**Maren:** We need a 40 nm depletion strip with three quarters of it on the p side, where the light spot will sit. The junction is in a monolayer on thick glass, under air, with no gate nearby. The map is drawn for 3 V across the junction, built-in voltage included. I read it as the usual charge balance: 30 nm of acceptors against 10 nm of donors, so $N_D=3N_A$.

**Tariku:** I don't think the map says that. Your recipe would put more than three quarters on the p side.

**Maren:** The depleted charges have to cancel. The dashed 75% line must be the line of ratio three.

**Tariku:** Then it should pass through the point where the gridlines $N_A=1$ and $N_D=3$ meet. Find that point.

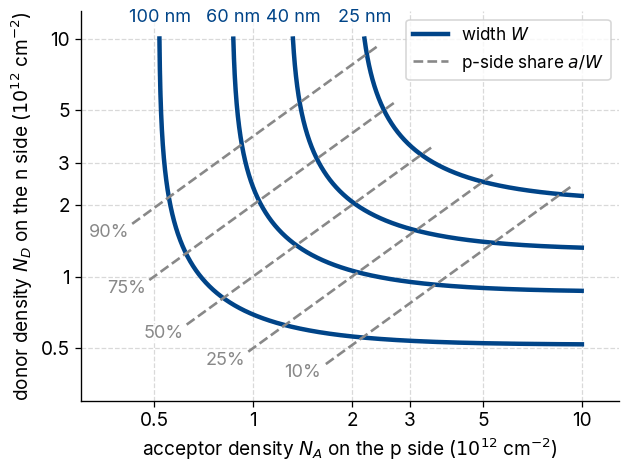

**Maren:** It lies above the 75% line, on the way to 90%. So I'd overshoot.

**Tariku:** Now stay on $N_A=1$, drop to the 75% line, and read the donor density there. That is the ratio you need, and it holds all along the line: go back to $N_A=0.5$, and the donor density on it halves too.

**Maren:** With that ratio, 30 nm of acceptors carries one and a half times the charge of 10 nm of donors. The strip isn't neutral.

**Tariku:** It needn't be. Field lines leave the sheet through the glass and the air, so the regions beyond the strip, though full of carriers, hold some net charge too. That charge makes up the difference. The bulk rule assumes they hold none.

**Maren:** So the share fixes the ratio, and the blue curve fixes the amount. I take the crossing of the 75% line with the 40 nm curve: $N_A\approx1.6\times10^{12}$ cm$^{-2}$, with the donors set by the ratio I just read.

**Tariku:** Yes. And if the spot turns out wider, don't redope. At fixed doping this ideal model gives a width proportional to the total voltage, with the share unchanged. For 60 nm, go to $3\times60/40=4.5$ V.

**Maren:** Could I keep our present p side, at $N_A=1$, and reach 40 nm at 3 V with heavier donor doping alone?

**Tariku:** Follow the 40 nm curve upwards. It turns almost vertical well to the right of $N_A=1$. Extra donors push the strip further into the p side, but there the acceptors set its width. You have to raise $N_A$.

**Maren:** Then the acceptor dose goes up first. Do I order exactly the densities on the axes?

**Tariku:** Only if every dopant becomes charged inside the strip; those are the ones the axes count. If half stay inactive on both sides, double both doses. The ratio survives, and so does your three quarters.